HEAVY-LIGHT HOLE SPLITTING IN BIAXIALLY STRAINED SILICON: PROBLEMS AND SOLUTIONS

Conventions for all problems. Energies are electron energies at the zone centre. Strains are positive for extension, and x, y, z are the cubic axes, with z normal to the (001) layer. The in-plane strain is exx = eyy, and shear strains vanish. The six valence states are products of a p-like orbital triplet (L = 1, in units of ħ) and a spin 1/2, with Pauli matrices σ. The strain Hamiltonian is linear in strain, the spin-orbit splitting Δ0 > 0 does not depend on strain, and coupling to other bands is left out. The shear deformation potential b is negative. The hydrostatic shift is common to all six states and is dropped, so the zero of energy is the mean of the six levels.

PROBLEM 1. From in-plane strain to an energy

The top surface of the layer is free of stress. Find ezz, and express the energy P = −b(ezz − exx) through exx, b and the elastic constants C11 and C12.

Solution 1.
For a cubic crystal Hooke's law gives the normal stress
σzz = C11 ezz + C12 (exx + eyy) = C11 ezz + 2 C12 exx.
Setting it to zero gives
ezz = −2 (C12/C11) exx.
Therefore ezz − exx = −(1 + 2 C12/C11) exx, and
P = b (1 + 2 C12/C11) exx.
With b < 0 and positive elastic constants, compression (exx < 0) gives P > 0 and tension (exx > 0) gives P < 0. Under compression P equals |b|(ezz − exx).

PROBLEM 2. The Hamiltonian and the heavy-hole level

The traceless part of the strain Hamiltonian is
Hε = −3b [(Lx² − L²/3) exx + (Ly² − L²/3) eyy + (Lz² − L²/3) ezz],
and the spin-orbit term is Hso = (Δ0/3) L·σ. Reduce Hε for the layer, check the meaning of Δ0, and find the energy of the heavy-hole states, which have total angular momentum projection mJ = ±3/2.

Solution 2.
For L = 1, L² = 2 and Lx² + Ly² = 2 − Lz². With eyy = exx the bracket becomes
(2 − Lz² − 4/3) exx + (Lz² − 2/3) ezz = (Lz² − 2/3)(ezz − exx).
Hence
Hε = P (3Lz² − 2).
The orbitals with Lz = ±1 shift by P, and the orbital with Lz = 0 shifts by −2P.

Without strain, L·σ = J² − L² − S², where J = L + S and S = σ/2. This equals 1 for J = 3/2 and −2 for J = 1/2. The levels are Δ0/3 (four states) and −2Δ0/3 (two states). Their separation is Δ0, and their weighted mean is zero.

The states |+1,↑⟩ and |−1,↓⟩ are the sole states with mJ = +3/2 and −3/2. Both terms of the Hamiltonian conserve mJ, so these are eigenstates. Each has Lz² = 1 and Lz σz = 1, which gives
E_HH = P + Δ0/3.

PROBLEM 3. The light-hole and split-off levels

Find the two levels with mJ = +1/2. The upper one is called LH, the lower one SO.

Solution 3.
The basis is |0,↑⟩, |+1,↓⟩. Write L·σ = Lz σz + L₊S₋ + L₋S₊. Since L₊|0⟩ = √2 |+1⟩, the off-diagonal element is √2 Δ0/3. The diagonal elements are −2P and P − Δ0/3:

H = [ −2P , √2 Δ0/3 ; √2 Δ0/3 , P − Δ0/3 ].

Half the trace is −P/2 − Δ0/6. The difference of the diagonal elements is d = 3P − Δ0/3, and the separation of the two eigenvalues is
R = √(d² + 8Δ0²/9) = √(Δ0² − 2Δ0P + 9P²).
The levels are
E_LH = −P/2 − Δ0/6 + R/2,
E_SO = −P/2 − Δ0/6 − R/2.
Time reversal gives the same pair for mJ = −1/2. At P = 0, R = Δ0 and E_LH = Δ0/3 = E_HH, so the heavy and light holes are degenerate without strain.

PROBLEM 4. The bound under compression

Let P > 0 and S = E_HH − E_LH. Show that S rises with P, stays below 2Δ0/3, and tends to 2Δ0/3 when P/Δ0 → ∞. Find the first correction.

Solution 4.
Subtracting the levels gives
S = (Δ0 + 3P − R)/2.
Multiply and divide by Δ0 + 3P + R. Because (Δ0 + 3P)² − R² = 8Δ0P,
S = 4Δ0P/(Δ0 + 3P + R).
Set t = Δ0/P. Then
S = 4Δ0/[3 + t + √(t² − 2t + 9)].

Monotonic rise: the derivative of the square bracket with respect to t is
1 + (t − 1)/√((t − 1)² + 8).
The fraction has magnitude below 1, so the derivative is positive. When P grows, t falls, the bracket falls and S rises.

Limit: at t → 0 the bracket tends to 6, so
S → 2Δ0/3.
Since the bracket exceeds 6 for every t > 0, S < 2Δ0/3 at every finite P.

Correction: to first order in t, √(t² − 2t + 9) = 3 − t/3. The bracket is 6 + 2t/3, and
S = 2Δ0/3 − 2Δ0²/(27P) + terms of order Δ0³/P².

PROBLEM 5. Why spin-orbit coupling sets the bound

Find the weight w of the Lz = 0 orbital in the LH state, and use its limit to explain the value 2Δ0/3.

Solution 5.
In a two-level problem with diagonal difference d and eigenvalue separation R, the upper state has weight (1 + d/R)/2 on the second basis state. The remaining weight is
w = (1 − d/R)/2.
Using R² − d² = 8Δ0²/9, this becomes
w = 4Δ0²/[9R(R + d)].
At P = 0, w = 2/3. For P/Δ0 → ∞ both R and d approach 3P, so w approaches 2Δ0²/(81P²) and vanishes.

Strong compression thus leaves both HH and LH in the orbital pair Lz = ±1. Strain shifts this pair as a whole by P and does not split it. Within the pair the spin-orbit term acts as (Δ0/3) Lz σz, with the values +Δ0/3 for HH and −Δ0/3 for LH. Their difference is 2Δ0/3. Strain separates the Lz = ±1 pair from the Lz = 0 orbital, and spin-orbit coupling alone splits the pair in this limit.

PROBLEM 6. No such bound under tension

Let P = −T with T > 0. Find G = E_LH − E_HH and its behaviour for T/Δ0 → ∞.

Solution 6.
Substitution into the levels gives
G = −Δ0/2 + 3T/2 + R′/2, with R′ = √(Δ0² + 2Δ0T + 9T²).
Since R′ > 3T, G > 3T − Δ0/2. Within the linear model G therefore exceeds any fixed energy once T is large enough.

For the offset, write
R′ − 3T = (Δ0² + 2Δ0T)/(R′ + 3T) → Δ0/3.
Hence G − 3T → −Δ0/2 + Δ0/6 = −Δ0/3, or
G → 3T − Δ0/3.
The slope 3 is the strain separation of the orbitals: under tension the Lz = 0 orbital moves up by 2T and the Lz = ±1 pair moves down by T. The LH state tends to the first and the HH state remains in the second, so their separation grows with strain.

PROBLEM 7. The compression needed for a chosen fraction of the bound

For 0 < f < 1, find the P at which S = f · 2Δ0/3.

Solution 7.
The closed form of Problem 4 requires
3 + t + √(t² − 2t + 9) = 6/f.
With q = 6/f − 3 the root equals q − t. Squaring removes t² and leaves
t = (q² − 9)/[2(q − 1)].
Here q² − 9 = 36(1 − f)/f² and 2(q − 1) = 4(3 − 2f)/f. Therefore t = 9(1 − f)/[f(3 − 2f)], and
P = Δ0 f(3 − 2f)/[9(1 − f)].
S rises continuously from 0 towards 2Δ0/3, so a solution exists for each f. Squaring yields a single candidate, which is that solution. P diverges as f → 1.

PROBLEM 8. Silicon under biaxial compression

A silicon layer has a model biaxial compression of 2 percent, exx = −2 percent. Use the compiled values Δ0 = 0.044 eV at 300 K (Ioffe Institute NSM archive), C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018, temperature not stated). The deformation potential is an assumed model parameter, b = −2 eV.
(a) Find P, the three levels and S, and compare S with its bound.
(b) Find the compression at which S reaches the fraction f = 0.9 of the bound.
(c) Compare compression and tension at strain magnitudes of 1, 2 and 4 percent.

Solution 8.
(a) Problem 1 gives ezz = 1.54 percent and ezz − exx = 3.54 percent. Then
P = 70.9 meV, and P/Δ0 = 1.61.
The root of Problem 3 is R = 202 meV. Relative to the mean of the six levels,
E_HH = 85.5 meV,
E_LH = 58.4 meV,
E_SO = −144 meV.
The splitting is
S = E_HH − E_LH = 27.2 meV.
The bound is 2Δ0/3 = 29.3 meV, so S has reached 92.7 percent of it. The two-term expansion of Problem 4 gives 27.3 meV. The Lz = 0 weight in the LH state is 1.06 percent, compared with 2/3 at zero strain.

(b) Problem 7 gives P = 52.8 meV. Dividing by |b|(1 + 2C12/C11) gives a compression of 1.49 percent. This is smaller than the 2 percent of part (a), in agreement with the fraction found there.

(c) For tension the same strain magnitude gives T equal to the P of compression, and Problem 6 gives G.

Strain magnitude (percent) | S, compression (meV) | G, tension (meV)
1 | 24.9 | 95.1
2 | 27.2 | 200
4 | 28.3 | 412

Going from 2 to 4 percent adds 1.10 meV to the compressive splitting and 212 meV to the tensile one. The compressive splitting cannot pass 29.3 meV in this model, whatever the value of |b|, because the bound contains Δ0 alone. The approach to the bound does depend on the assumed b, so the splittings and the strain in (b) are results of the model.

The heavy-light hole splitting, S under compression and G under tension, is plotted against the strain magnitude on logarithmic axes, with Δ0 = 0.044 eV, b = −2 eV, C11 = 165.64 GPa and C12 = 63.94 GPa held fixed. At small strain the two curves nearly coincide. At larger strain S levels off below the line at 2Δ0/3, while G crosses it and keeps rising.

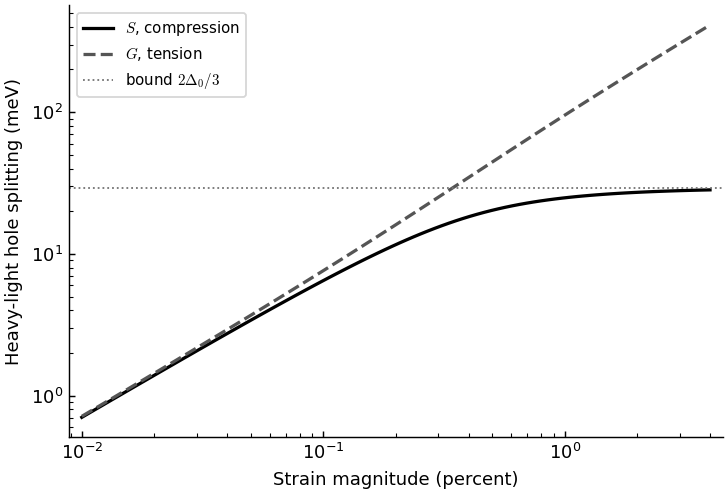

Final result: for (001) compression E_HH − E_LH rises to the limit 2Δ0/3 as |b|(ezz − exx)/Δ0 → ∞. For tension E_LH − E_HH grows without bound, as 3|b||ezz − exx| − Δ0/3 in the limit of large strain energy. Both statements hold for the linear-strain six-band Hamiltonian with fixed Δ0.